Dear colleague,

The bang-bang loop in your clock generator feeds back one bit per cycle: early or late. That bit carries no magnitude, yet the loop has a well-defined gain, because jitter on the input edges smooths the hard decision. Below I derive that gain and the residual jitter it leaves,

$$K=\sqrt{\frac{2}{\pi}}\,\frac1s ,\qquad \operatorname{Var}(x)\simeq\sqrt{\frac{\pi}{8}}\;q\,s\qquad (q/s\to0),$$

where $s$ is the rms input jitter, $q$ the correction step and $x$ the tracking error.

## Premises and conventions

All errors are times. Multiplying a time by $2\pi f$, with $f$ the clock frequency, turns it into a phase in radians.

1. The ideal input edges are strictly periodic. The actual edge $k$ arrives late by $n_k$. The $n_k$ are independent Gaussian variables with mean zero and standard deviation $s$.
2. The local edge $k$ is late by $x_k$ relative to the ideal edge. This $x_k$ is the tracking error.
3. The detector compares edges of equal index and returns $b_k=\operatorname{sgn}(x_k-n_k)$, so $b_k=+1$ means that the local edge is late. A tie has probability zero.
4. The loop is first order and has no extra latency: the decision at edge $k$ is fully applied at edge $k+1$,
$$x_{k+1}=x_k-q\,b_k ,\qquad q>0. \tag{1}$$
5. The local oscillator adds no noise of its own and has no frequency offset.

Since $x_k$ depends on earlier input errors alone, it is independent of $n_k$.

## The gain of a one-bit detector

Hold $x_k=x$ fixed and average over the input jitter. The bit is $+1$ when $n_k<x$ and $-1$ when $n_k>x$, so

$$g(x)\equiv\mathrm E[b_k\mid x_k=x]=\int_{-\infty}^{x}p(n)\,dn-\int_{x}^{\infty}p(n)\,dn=\operatorname{erf}\!\left(\frac{x}{\sqrt2\,s}\right), \tag{2}$$

with $p(n)=e^{-n^2/2s^2}/(s\sqrt{2\pi})$. Differentiation gives

$$g'(x)=2p(x)=K\,e^{-x^2/2s^2},\qquad K=g'(0)=\sqrt{\frac2\pi}\,\frac1s .$$

This $K$ is the linearised gain, in mean output per unit time error. More input jitter means less gain.

Three bounds on $g$ will be needed. It is odd, so I state them for $x\ge0$.

- From $1-x^2/2s^2\le e^{-x^2/2s^2}\le1$, integration from zero gives
$$K\left(x-\frac{x^3}{6s^2}\right)\le g(x)\le Kx. \tag{3}$$
- The slope $g'$ falls with $x$, so $g$ is concave. It therefore lies above its chord from $0$ to $s$: $g(x)\ge a\,x/s$ for $0\le x\le s$, with $a=g(s)=\operatorname{erf}(1/\sqrt2)$.
- Since $g$ increases, $g(x)\ge a$ for $x\ge s$.

## The loop has a stationary distribution

By (1), the error moves on the lattice $x^{(m)}=x^{(0)}+mq$, with $m$ an integer. From $x$ it steps down with probability $\tfrac12[1+g(x)]$ and up with probability $\tfrac12[1-g(x)]$. Choose weights $\pi_m$ that balance the traffic between neighbouring sites:

$$\pi_m\,[1-g(x^{(m)})]=\pi_{m+1}\,[1+g(x^{(m+1)})]. \tag{4}$$

The probability arriving at site $m$ in one cycle then equals the probability leaving it, so these weights are stationary.

For $m\to+\infty$ the ratio $\pi_{m+1}/\pi_m$ tends to zero, because $g\to1$. For $m\to-\infty$ the ratio $\pi_m/\pi_{m+1}$ tends to zero in the same way. The weights can therefore be normalised, and every moment of $x$ is finite. Both step probabilities are positive at every site, so the chain connects all sites and its stationary distribution is unique. By the ergodic theorem for such chains, long time averages equal averages over $\pi_m$. From here on, $\mathrm E$ denotes that average, and $m_2=\mathrm E[x^2]$, $m_4=\mathrm E[x^4]$.

## Balance of the mean square

Square (1) and use $b_k^2=1$:

$$x_{k+1}^2=x_k^2-2q\,x_kb_k+q^2 .$$

In the stationary state the averages of $x_{k+1}^2$ and $x_k^2$ are equal. Averaging over $n_k$ first replaces $b_k$ by $g(x_k)$. Hence

$$\mathrm E[x\,g(x)]=\frac q2 . \tag{5}$$

This follows from the premises without linearisation. The left side is the restoring action of the loop; the right side is the agitation caused by stepping a full $q$ in every cycle.

Now linearise, replacing $g(x)$ by $Kx$. Equation (5) becomes $K m_2=q/2$, and the mean-square error is

$$\sigma_0^2=\frac{q}{2K}=\frac{qs}{2}\sqrt{\frac\pi2}=\sqrt{\frac\pi8}\;q\,s. \tag{6}$$

It remains to show that the replacement is justified for small $q/s$.

## Controlling the linearisation

Multiply (3) by $x$ and average. With (5) this gives

$$K m_2-\frac{K m_4}{6s^2}\le\frac q2\le K m_2 ,$$

or, after division by $K$,

$$\sigma_0^2\le m_2\le\sigma_0^2+\frac{m_4}{6s^2}. \tag{7}$$

So I need an upper bound on $m_4$. Raise (1) to the fourth and sixth powers and average as before. Even powers of $b_k$ are $1$ and odd powers are $b_k$, so

$$0=-4q\,\mathrm E[x^3g]+6q^2m_2-4q^3\,\mathrm E[xg]+q^4,$$

$$0=-6q\,\mathrm E[x^5g]+15q^2m_4-20q^3\,\mathrm E[x^3g]+15q^4m_2-6q^5\,\mathrm E[xg]+q^6 .$$

Insert (5) into the first equation, then both results into the second:

$$\mathrm E[x^3g]=\frac32\,q\,m_2-\frac{q^3}{4},\qquad
\mathrm E[x^5g]=\frac52\,q\,m_4-\frac52\,q^3m_2+\frac{q^5}{2}. \tag{8}$$

Take $q<s$. By (7), $m_2\ge\sqrt{\pi/8}\,qs>q^2/5$, so the last two terms of the second result have a negative sum. Therefore

$$\mathrm E[x^3g]\le\tfrac32\,q\,m_2,\qquad \mathrm E[x^5g]\le\tfrac52\,q\,m_4 .$$

The bounds on $g$ tie these averages to $m_4$. For $|x|\le s$, the chord bound gives $x^3g\ge a\,x^4/s$. For $|x|>s$, the bound $|g|\ge a$ gives $x^5g/s^2\ge a|x|^5/s^2\ge a\,x^4/s$. Both $x^3g$ and $x^5g$ are non-negative, so for every $x$

$$\frac{a\,x^4}{s}\le x^3g+\frac{x^5g}{s^2}.$$

Average this and write $\varepsilon=q/s$:

$$\left(a-\frac{5\varepsilon}{2}\right)m_4\le\frac32\,q\,s\,m_2 .$$

For $\varepsilon<2a/5$ the bracket is positive, and division yields

$$\frac{m_4}{6s^2}\le\delta\,m_2,\qquad \delta=\frac{\varepsilon}{4a-10\varepsilon}.$$

If moreover $\varepsilon<4a/11$, then $\delta<1$, and (7) closes to

$$\boxed{\;\sigma_0^2\le m_2\le\frac{\sigma_0^2}{1-\delta},\qquad \sigma_0^2=\sqrt{\frac\pi8}\;q\,s\;} \tag{9}$$

As $\varepsilon\to0$, $\delta\to0$ and $m_2/\sigma_0^2\to1$.

One point remains: $m_2$ is a mean square, and the variance is $m_2-(\mathrm E[x])^2$. Averaging (1) itself gives $\mathrm E[g]=0$, hence $\mathrm E[x]=\mathrm E[x-g/K]$. By (3) and the Cauchy–Schwarz inequality,

$$(\mathrm E[x])^2\le\left(\frac{\mathrm E|x|^3}{6s^2}\right)^2\le\frac{m_2m_4}{36s^4}\le\frac{\delta\,m_2}{6s^2}\,m_2 .$$

Since $m_2/s^2$ and $\delta$ both vanish with $\varepsilon$, the squared mean vanishes relative to $m_2$. The variance therefore has the same limit, $\sqrt{\pi/8}\,qs$. If the lattice contains $x=0$, (4) is symmetric under $x\to-x$; the mean is then zero and $m_2$ is the variance.

## What the step size trades

The conditional mean of (1) is $x-q\,g(x)$. In the linearised loop it is $(1-qK)x$, so each cycle removes the fraction $qK$ of an error on average. Let $N=1/(qK)$ be the corresponding number of cycles. With (6),

$$\sigma_0^2\,N=\frac{1}{2K^2}=\frac{\pi s^2}{4}. \tag{10}$$

The step drops out. Halving $q$ lowers the rms residual jitter $\sigma_0$ by a factor $\sqrt2$ and doubles $N$.

## A model loop at 100 MHz

Take a model loop clocked at $f=$ 100 MHz, with period 10 ns. I assume an rms input jitter $s=$ 2 ps and a correction step $q=$ 0.1 ps, and I let the lattice contain $x=0$. The numbers below belong to this model.

- **Gain:** $K=$ 0.399 per picosecond. Dividing by $2\pi f$ expresses it as 635 per radian.
- **Validity:** $\varepsilon=$ 0.05, below the limit $4a/11=$ 0.248. The bound parameter is $\delta=$ 0.0224.
- **Residual jitter:** $\sigma_0^2=$ 0.125 ps², so $\sigma_0=$ 0.354 ps rms. By (9), the rms error of the full nonlinear loop lies between this value and 0.358 ps.
- **Response:** $N=$ 25.1 cycles, which at this clock take 251 ns.

The local clock thus follows the ideal edges more closely than the jittered input does: its rms error is 0.177 times $s$ in the linearised result.

The plot below shows the mean detector output $g(x)$ and its linearisation $Kx$ for $s=$ 2 ps, with the residual jitter $\pm\sigma_0$ for $q=$ 0.1 ps marked. Between the marks the two nearly coincide: at $x=\sigma_0$ the line is only 0.5 % above the curve. Farther out the detector output flattens, and the straight line overestimates its magnitude.

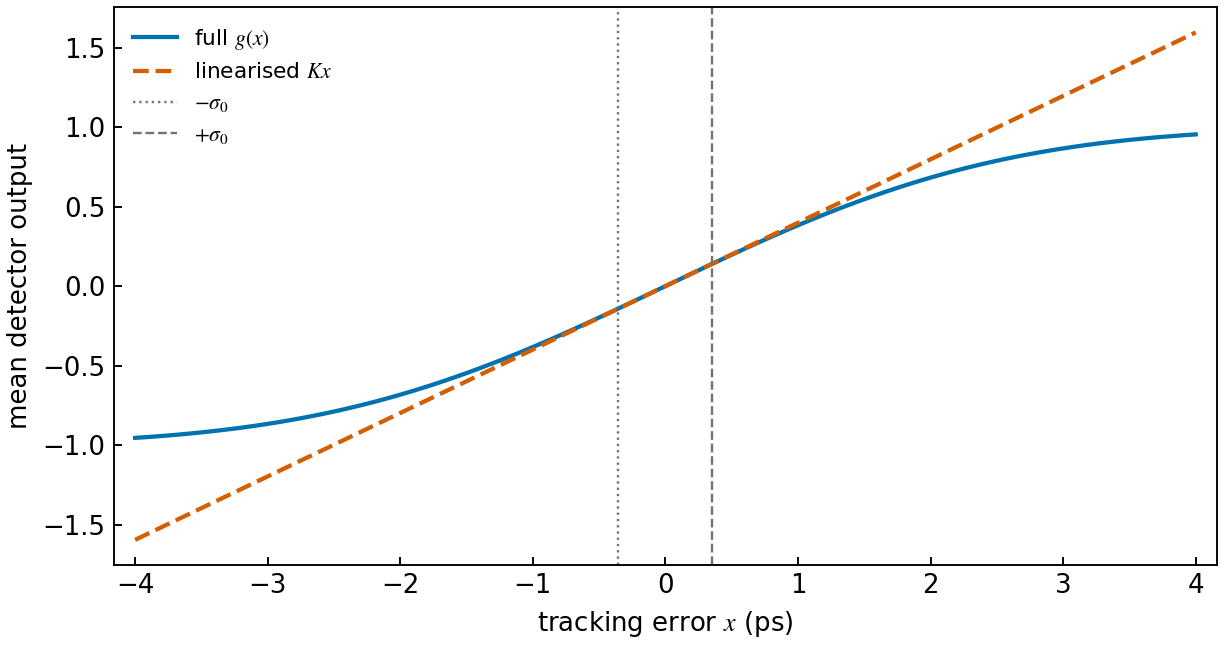

